SOLUTION KEY: CRITICAL RADIUS OF A CIRCULAR ASSIST FEATURE

QUESTION

In an inverse-lithography model for ArF exposure, a clear circular assist of radius R stands on a dark mask at distance d from a contact. All lengths are at wafer scale, that is, mask lengths divided by the reduction ratio.

The assist changes the cost by C(R), which is the perimeter penalty μ per unit length minus the image saving. The image saving is S times the amplitude that the assist adds at the contact centre, with S > 0. At the assist centre the gain per unit area is g, and μ/g = 15 nm.

Find the critical radius, and state what becomes of a seed of radius 16 nm under gradient flow.

Premises:
- The mask is thin, with transmission 1 in the clear and 0 in the dark.
- Imaging is scalar, in focus and free of aberrations, with coherent illumination at normal incidence.
- The pupil is circular and has unit transmission.
- The assumed vacuum wavelength is λ = 193 nm and the assumed numerical aperture is NA = 1.35. The cut-off is k = 2πNA/λ.
- The assist stays a disc with a fixed centre, and 0 < R < d/2.
- The flow is dR/dt = −(B/2πR) dC/dR, with mobility B > 0.
- The distance d is set by kd = D, where D = 8.417 is the second positive zero of the Bessel function J₂. This gives d = 192 nm.

WRONG ATTEMPT (the answer reached here is wrong)

(W1) The gain per unit area is g at every point of the disc, whatever its radius. The image saving is therefore πgR².

(W2) C(R) = 2πμR − πgR².

(W3) dC/dR = 2π(μ − gR), so dR/dt = B(g − μ/R).

(W4) The rate vanishes at R = μ/g = 15 nm. Smaller discs shrink and larger ones grow.

Wrong answer: the critical radius is 15 nm, and the seed of 16 nm grows without limit.

THE SYMPTOM

Let R increase without limit in W2, setting aside the bound R < d/2 for this check. The image saving πgR² then diverges, and so does the amplitude πgR²/S that it implies at the contact.

A disc of unlimited radius is a clear field, however. Its single spatial frequency is zero, which the pupil passes with unit transmission, so the amplitude at the contact is 1 and the saving is S. A finite saving has been replaced by an infinite one.

THE FAULTY LINE

The fault is in W1. Lines W2 to W4 follow correctly from it.

The gain map has passed through the pupil and varies over the length 1/k = 22.8 nm. At the claimed critical radius the ratio of R to this length is kμ/g = 0.659, so the variation of the gain across the disc has to be kept.

MENDED DERIVATION

(M1) Gain map. A mask point at distance s from the contact contributes, per unit clear area, the amplitude

h(s) = (1/2π) ∫₀ᵏ q J₀(qs) dq = k J₁(ks)/(2πs).

The gain per unit area is S h(s), and at the assist centre g = S h(d).

The derivative of J₁(x)/x is −J₂(x)/x. The condition J₂(D) = 0 therefore makes h stationary with respect to distance at s = d. Since J₁(D) > 0, the gain g is positive.

(M2) Average over the rim. When the disc grows by dR, it gains the ring at its rim. What counts is the gain averaged over that circle. Averaging J₀(qs) over a circle of radius R about the assist centre gives J₀(qd) J₀(qR). With u = kR and t = q/k, the rim average divided by g is

γ(u) = ∫₀¹ t J₀(Dt) J₀(ut) dt / ∫₀¹ t J₀(Dt) dt.

(M3) Closed form. For a ≠ b, Lommel's integral is

∫₀¹ t J₀(at) J₀(bt) dt = [a J₁(a) J₀(b) − b J₀(a) J₁(b)]/(a² − b²).

Put a = D and b = u. The denominator of γ is J₁(D)/D. The recurrence J₀(D) + J₂(D) = 2J₁(D)/D, with J₂(D) = 0, gives J₀(D) = 2J₁(D)/D. Hence

γ(u) = [D² J₀(u) − 2u J₁(u)]/(D² − u²).

As u → 0, γ → 1, which is the uniform gain of W1.

(M4) Cost and flow. The corrected cost is

C(R) = 2πμR − 2πg ∫₀ᴿ γ(kr) r dr.

Its derivative is dC/dR = 2π[μ − gR γ(kR)], so

dR/dt = B[g γ(kR) − μ/R].

The stationary radii satisfy

R γ(kR) = μ/g.

(M5) Solution. An evenly spaced scan of 0 < R < d/2 finds two sign changes of Rγ(kR) − μ/g. Root finding places them at

R₁ = 17.5 nm and R₂ = 38.6 nm.

The rate is negative below R₁, positive between R₁ and R₂, and negative from R₂ to d/2. Thus R₁ is the critical radius, a maximum of the cost, while R₂ is a local minimum at which growth stops.

Correct answer: the critical radius is 17.5 nm. The seed of 16 nm lies below it and shrinks away. A seed between R₁ and d/2 settles at R₂.

SIZE OF THE ERROR

Critical radius: the wrong value is too small by 2.5 nm, or 14 per cent of the mended value.

Seed of 16 nm: in units of Bg, the wrong rate dR/dt is 0.0625 and the mended rate is −0.0578. The slip reverses the direction of the flow.

The mended rate crosses zero twice, upwards at R₁ and downwards at R₂, whereas the uniform-gain rate crosses only once and then stays positive; at the seed radius the two have opposite signs. Both curves give dR/dt in units of Bg against R, with μ/g = 15 nm, λ = 193 nm, NA = 1.35 and kd = D held fixed.

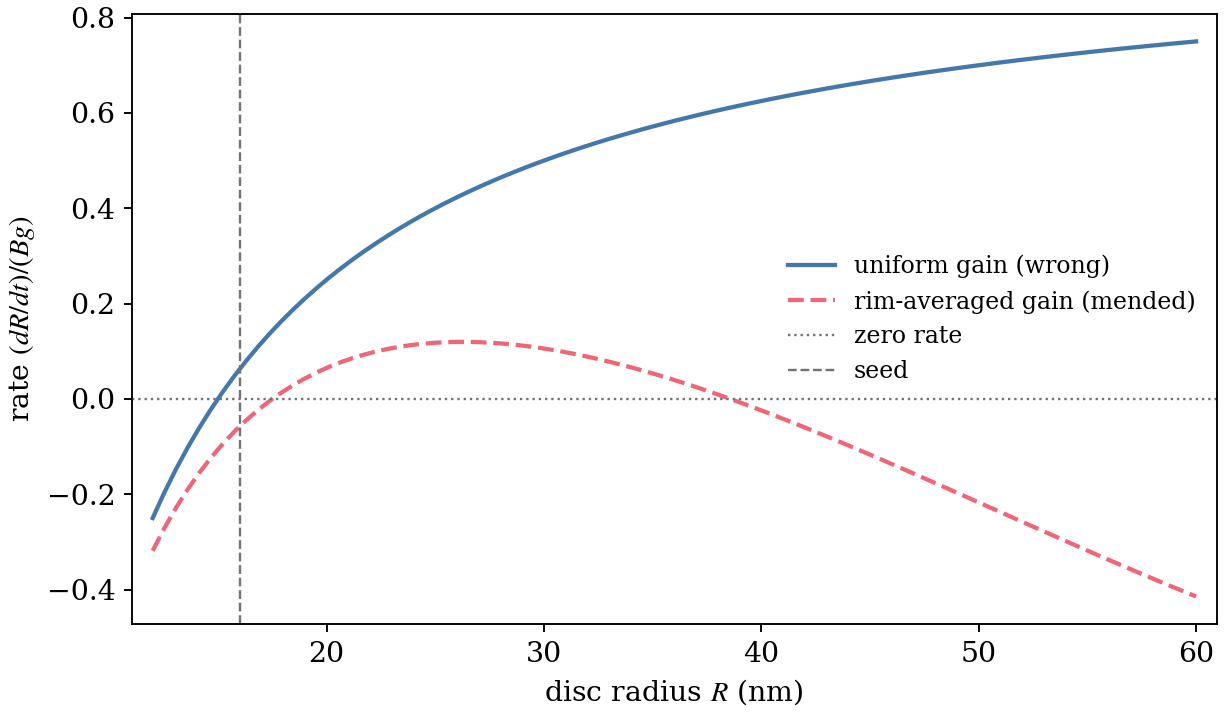

Final size: the wrong attempt predicts unlimited growth above its critical radius. In the mended model, growth from above R₁ ends at 38.6 nm.

Cost at R₂: in units of πμ²/g, the uniform-gain formula gives −1.47, whereas the mended formula gives 0.665. An absent assist has cost zero. The wrong formula therefore reports a benefit where the mended cost shows a loss: the disc at R₂ is stable against small changes of radius, yet costs more than no assist.

These figures belong to the model with the stated wavelength, aperture, distance and illumination.

MARKING POINTS

1. Identifies W1 as the faulty line, not the differentiation in W3.
2. Uses the gain averaged over the rim in dC/dR. The gain averaged over the whole disc belongs in the total saving.
3. Obtains R γ(kR) = μ/g and both stationary radii.
4. Uses the sign of dR/dt to distinguish the critical radius from the radius at which growth stops.